\section*{Doping--barrier equivalence for field-emission contacts to germanium alloys}

A metal contacts an $n$-type semiconductor that fills $x>0$. The donors are ionised with uniform concentration $N$, the permittivity is $\varepsilon=\varepsilon_r\varepsilon_0$, and the conduction band is parabolic with effective mass $m$ along $x$. The elementary charge is $q>0$. The barrier $\phi_B$ is an energy, measured from the metal Fermi level up to the conduction-band edge at $x=0$. Image-force lowering is left out of the model, and the applied bias tends to zero.

The band edge $U(x)$ is measured from its value in the neutral semiconductor. The Fermi level lies at energy $\zeta\ge 0$ on this scale. The total band bending is therefore
\begin{equation}
b=U(0)=\phi_B+\zeta .
\label{eq:bending}
\end{equation}
Problems 1 to 4 lead to the equivalence law for $\zeta=0$. Problems 5 and 6 treat a filled band, $\zeta>0$. Problem 7 applies both results to germanium.

\subsection*{Problem 1. The shape of the barrier}

The layer $0<x<W$ is fully depleted of electrons, and the semiconductor beyond it is neutral. Find $U(x)$ and $W$ for a band bending $b$.

\paragraph{Solution.} The charge density in the layer is $qN$. Poisson's equation for the electrostatic potential $\psi$ reads $\psi''=-qN/\varepsilon$. An electron has potential energy $-q\psi$ up to a constant, so
\begin{equation}
\frac{d^2U}{dx^2}=\frac{q^2N}{\varepsilon}.
\end{equation}
At the edge of the neutral region both the energy and the field vanish, $U(W)=U'(W)=0$. Two integrations give
\begin{equation}
U(x)=\frac{q^2N}{2\varepsilon}(W-x)^2=b\left(1-\frac{x}{W}\right)^2 .
\label{eq:profile}
\end{equation}
The condition $U(0)=b$ fixes the width:
\begin{equation}
W=\sqrt{\frac{2\varepsilon b}{q^2N}} .
\label{eq:width}
\end{equation}
At fixed band bending, a fourfold concentration halves the width. At fixed concentration, a fourfold band bending doubles it.

\subsection*{Problem 2. The tunnelling exponent}

Let $\zeta=0$. An electron at the Fermi level, with no transverse momentum, crosses the barrier with the leading WKB transmission $e^{-S}$, where
\begin{equation}
S=\frac{2}{\hbar}\int\sqrt{2m\,[U(x)-E]}\;dx
\label{eq:wkb}
\end{equation}
runs over the forbidden region. Show that $S=\phi_B/E_{00}$ and find $E_{00}$.

\paragraph{Solution.} With $\zeta=0$ the electron has $E=0$ and the band bending is $b=\phi_B$. The forbidden region is the whole depletion layer. The square root of the parabola \eqref{eq:profile} is linear in $x$, so
\begin{equation}
S=\frac{2\sqrt{2m\phi_B}}{\hbar}\int_0^W\left(1-\frac{x}{W}\right)dx
=\frac{W\sqrt{2m\phi_B}}{\hbar}.
\end{equation}
Inserting \eqref{eq:width} gives
\begin{equation}
S=\frac{2\phi_B}{q\hbar}\sqrt{\frac{m\varepsilon}{N}}=\frac{\phi_B}{E_{00}},
\qquad
E_{00}=\frac{q\hbar}{2}\sqrt{\frac{N}{m\varepsilon}} .
\label{eq:e00}
\end{equation}
The barrier enters $S$ twice, each time as a square root: once through the decay rate at the interface and once through the width. Their product makes $S$ linear in $\phi_B$. The concentration enters through the width alone, which leaves $N^{-1/2}$.

\subsection*{Problem 3. Equal exponents}

In field emission the contact conducts by tunnelling at the Fermi level. Write its contact resistivity as
\begin{equation}
\rho_c=\rho_0\exp\left(\frac{\phi_B}{E_{00}}\right),
\label{eq:rho}
\end{equation}
and take $\rho_0$ to be the same for all contacts compared.
(a) Which relation between two contacts, labelled 1 and 2, makes their resistivities equal?
(b) What change of doping is halving the barrier worth?

\paragraph{Solution.} (a) With a common $\rho_0$, equal resistivities require equal exponents. By \eqref{eq:e00},
\begin{equation}
\phi_1\sqrt{\frac{m_1\varepsilon_1}{N_1}}=\phi_2\sqrt{\frac{m_2\varepsilon_2}{N_2}} .
\end{equation}
Both sides are positive, so squaring keeps the condition equivalent:
\begin{equation}
\boxed{\;\frac{N_2}{N_1}=\frac{m_2\,\varepsilon_2\,\phi_2^2}{m_1\,\varepsilon_1\,\phi_1^2}\;}
\label{eq:law}
\end{equation}
The concentration needed for a given exponent is proportional to $m\varepsilon\phi_B^2$.

(b) Keep $m$ and $\varepsilon$ fixed. The law has two readings. At a fixed resistivity, a contact with half the barrier needs a quarter of the active doping. At a fixed doping $N$, halving the barrier gives the resistivity that the original barrier would have at $4N$. In the second reading the exponent drops to half its value on either route, so
\begin{equation}
\frac{\rho_c}{\rho_0}\;\longrightarrow\;\sqrt{\frac{\rho_c}{\rho_0}} .
\label{eq:root}
\end{equation}

\subsection*{Problem 4. Target doping and exchange rate}

(a) Find the concentration that gives a prescribed ratio $r=\rho_c/\rho_0>1$.
(b) By how much does the required concentration fall when the barrier is lowered by $\delta<\phi_B$ at constant $r$, $m$ and $\varepsilon$?
(c) Find the relative change of $N$ that compensates small changes of $\phi_B$, $m$ and $\varepsilon$.

\paragraph{Solution.} (a) Equation \eqref{eq:rho} requires $\phi_B/E_{00}=\ln r$. Solving \eqref{eq:e00} for $N$ gives
\begin{equation}
N=\frac{4m\varepsilon\phi_B^2}{q^2\hbar^2(\ln r)^2} .
\label{eq:target}
\end{equation}

(b) The new concentration is $N(1-\delta/\phi_B)^2$. The saving is
\begin{equation}
\Delta N=N\left[1-\left(1-\frac{\delta}{\phi_B}\right)^2\right]
=N\left(\frac{2\delta}{\phi_B}-\frac{\delta^2}{\phi_B^2}\right).
\label{eq:saving}
\end{equation}

(c) The logarithmic differential of \eqref{eq:target} at constant $r$ is
\begin{equation}
\frac{dN}{N}=\frac{dm}{m}+\frac{d\varepsilon}{\varepsilon}+2\,\frac{d\phi_B}{\phi_B} .
\end{equation}
To first order, a relative change of the barrier therefore counts twice as much as an equal relative change of the mass or the permittivity.

\subsection*{Problem 5. The exponent with a filled band}

Now let $\zeta>0$. Keep the fully depleted profile of Problem 1, with the band bending \eqref{eq:bending}. Find the WKB exponent at the Fermi level for zero transverse momentum, and write it as $\phi_B/E_{00}$ times a function of $t=\zeta/\phi_B$.

\paragraph{Solution.} The electron has $E=\zeta$. Put $u=1-x/W$, so that $U=bu^2$. The forbidden region is $u_0<u<1$ with $u_0=\sqrt{\zeta/b}$, and \eqref{eq:wkb} becomes
\begin{equation}
S=\frac{2W\sqrt{2mb}}{\hbar}\int_{u_0}^{1}\sqrt{u^2-u_0^2}\;du .
\end{equation}
By \eqref{eq:width} and \eqref{eq:e00} the factor in front equals $2b/E_{00}$. The integral is
\begin{equation}
\int_{u_0}^{1}\sqrt{u^2-u_0^2}\;du=\frac12\left[\sqrt{1-u_0^2}-u_0^2\,\mathrm{arcosh}\frac{1}{u_0}\right].
\end{equation}
Three identities simplify the product. First, $bu_0^2=\zeta$. Second, $b\sqrt{1-u_0^2}=\sqrt{b(b-\zeta)}=\sqrt{\phi_B(\phi_B+\zeta)}$. Third, a number whose hyperbolic cosine is $\sqrt{b/\zeta}$ has the hyperbolic sine $\sqrt{\phi_B/\zeta}$. Hence
\begin{equation}
S=\frac{\phi_B}{E_{00}}\,g(t),\qquad
g(t)=\sqrt{1+t}-t\,\mathrm{arsinh}\frac{1}{\sqrt t} .
\label{eq:g}
\end{equation}
As $t\to0$ the second term vanishes and $g\to1$, which recovers Problem 2.

\subsection*{Problem 6. A bound on the factor four}

For a parabolic band at zero temperature, with $N$ electrons per volume in the neutral region, the Fermi level is
\begin{equation}
\zeta=\frac{\hbar^2(3\pi^2N)^{2/3}}{2m_d},
\label{eq:zeta}
\end{equation}
where the density-of-states mass $m_d$ includes the number of valleys. Contact 1 has barrier $\phi_B$ and concentration $fN$. Contact 2 has barrier $\phi_B/2$ and concentration $N$. The masses and the permittivity are common to both. Show that equal exponents require $1<f<4$.

\paragraph{Solution.} Differentiation of \eqref{eq:g} gives
\begin{equation}
g'(t)=\frac{1}{\sqrt{1+t}}-\mathrm{arsinh}\frac{1}{\sqrt t}=\tanh v-v,
\qquad \sinh v=\frac{1}{\sqrt t} .
\end{equation}
Since $\tanh v<v$ for $v>0$, the function $g$ decreases. It is positive, because $S$ is the integral of a positive function.

Let $E_{00}$ and $t=\zeta/\phi_B$ belong to the concentration $N$ and the barrier $\phi_B$. Equation \eqref{eq:zeta} multiplies $\zeta$ by $f^{2/3}$ in contact 1, and halving the barrier doubles $t$ in contact 2. The two exponents are
\begin{equation}
S_1=\frac{\phi_B}{E_{00}}\,\frac{g(f^{2/3}t)}{\sqrt f},\qquad
S_2=\frac{\phi_B}{E_{00}}\,\frac{g(2t)}{2} .
\label{eq:pair}
\end{equation}
At $f=1$ we have $g(t)>g(2t)>g(2t)/2$, so $S_1>S_2$. At $f=4$ the prefactors agree, but $4^{2/3}>2$ gives $g(4^{2/3}t)<g(2t)$, so $S_1<S_2$. Both factors of $S_1$ fall as $f$ grows. Continuity then gives one root, and it lies between 1 and 4.

The factor four thus belongs to $\zeta=0$. With the filling \eqref{eq:zeta}, a smaller increase of doping matches the halved barrier.

\subsection*{Problem 7. Laser-annealed $n$-type germanium}

A laser-annealed $n$-Ge layer has the active donor concentration $N=$ 3 × 10²⁰ cm$^{-3}$. Its static dielectric constant is 16.2 (compiled value at 300 K, Ioffe Institute). The contact model uses an assumed tunnelling mass of 0.12 $m_e$ and an assumed barrier of 0.5 eV, where $m_e$ is the free-electron mass.
(a) For $\zeta=0$, find $W$, $E_{00}$ and the exponent.
(b) Express the effect of a lower barrier as an equivalent doping.
(c) Find the doping at which a model germanium alloy has the same exponent. Its assumed parameters are a mass of 0.10 $m_e$, a dielectric constant of 17 and a barrier of 0.4 eV.
(d) Find the doping factor $f$ of Problem 6 for an assumed density-of-states mass of 0.55 $m_e$.

\paragraph{Solution.} (a) Equations \eqref{eq:width} and \eqref{eq:e00} give a width of 1.73 nm and $E_{00}=$ 231 meV. The exponent is $\phi_B/E_{00}=$ 2.17.

(b) Halving the barrier to 0.250 eV lowers the exponent to 1.08. With $\rho_0$ fixed, the contact resistivity is multiplied by 0.338. The original barrier reaches the same resistivity at $4N=$ 1.20 × 10²¹ cm$^{-3}$. If the original resistivity is to be kept instead, the halved barrier needs $N/4=$ 7.50 × 10¹⁹ cm$^{-3}$.

The table adds two assumed intermediate barriers $\phi'$. The second column is the resistivity at the given $N$, relative to that of the original barrier, $\exp[(\phi'-\phi_B)/E_{00}]$. The third is the doping $N(\phi_B/\phi')^2$ that would give this resistivity with the original barrier. The fourth is the doping $N(\phi'/\phi_B)^2$ with which the barrier $\phi'$ keeps the original resistivity.

\begin{center}
\begin{tabular}{cccc}
\hline
$\phi'$ (eV) & relative $\rho_c$ & equivalent doping (cm$^{-3}$) & sufficient doping (cm$^{-3}$)\\
\hline
0.4 & 0.648 & 4.69 × 10²⁰ & 1.92 × 10²⁰\\
0.3 & 0.420 & 8.33 × 10²⁰ & 1.08 × 10²⁰\\
0.250 & 0.338 & 1.20 × 10²¹ & 7.50 × 10¹⁹\\
\hline
\end{tabular}
\end{center}

For a small step, \eqref{eq:saving} applies: lowering the original barrier by 10 meV saves 1.19 × 10¹⁹ cm$^{-3}$ of active doping at constant resistivity.

(c) The law \eqref{eq:law} multiplies $N$ by the ratios of mass, permittivity and squared barrier. These are 0.833, 1.05 and 0.640. The model alloy therefore needs 1.68 × 10²⁰ cm$^{-3}$.

(d) Equation \eqref{eq:zeta} places the Fermi level 0.297 eV above the band edge, so $t=$ 0.594. The exponent of the original contact becomes 1.35 instead of 2.17, and that of the halved barrier becomes 0.545 instead of 1.08. Setting $S_1=S_2$ in \eqref{eq:pair} gives
\begin{equation}
\frac{g(f^{2/3}t)}{\sqrt f}=\frac{g(2t)}{2},
\end{equation}
whose numerical root is $f=$ 3.58. In this filled-band model, halving the barrier is worth an increase of the active doping from 3 × 10²⁰ cm$^{-3}$ to 1.07 × 10²¹ cm$^{-3}$. For $\zeta=0$ the corresponding concentration is 1.20 × 10²¹ cm$^{-3}$, the fourfold value of the equivalence law.

The active concentration $N$ is varied in the figure, which shows the doping factor $f$ that matches a halved barrier, with $\phi_B=$ 0.5 eV and $m_d=$ 0.55 $m_e$ held fixed. The factor is close to four at low concentration and falls as the band fills. At the concentration of the germanium layer, marked by the vertical line, it is 3.58.

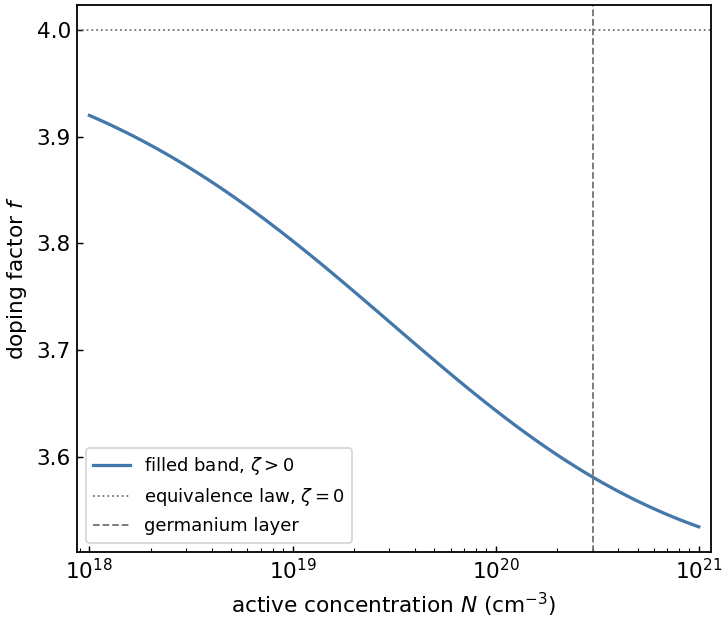

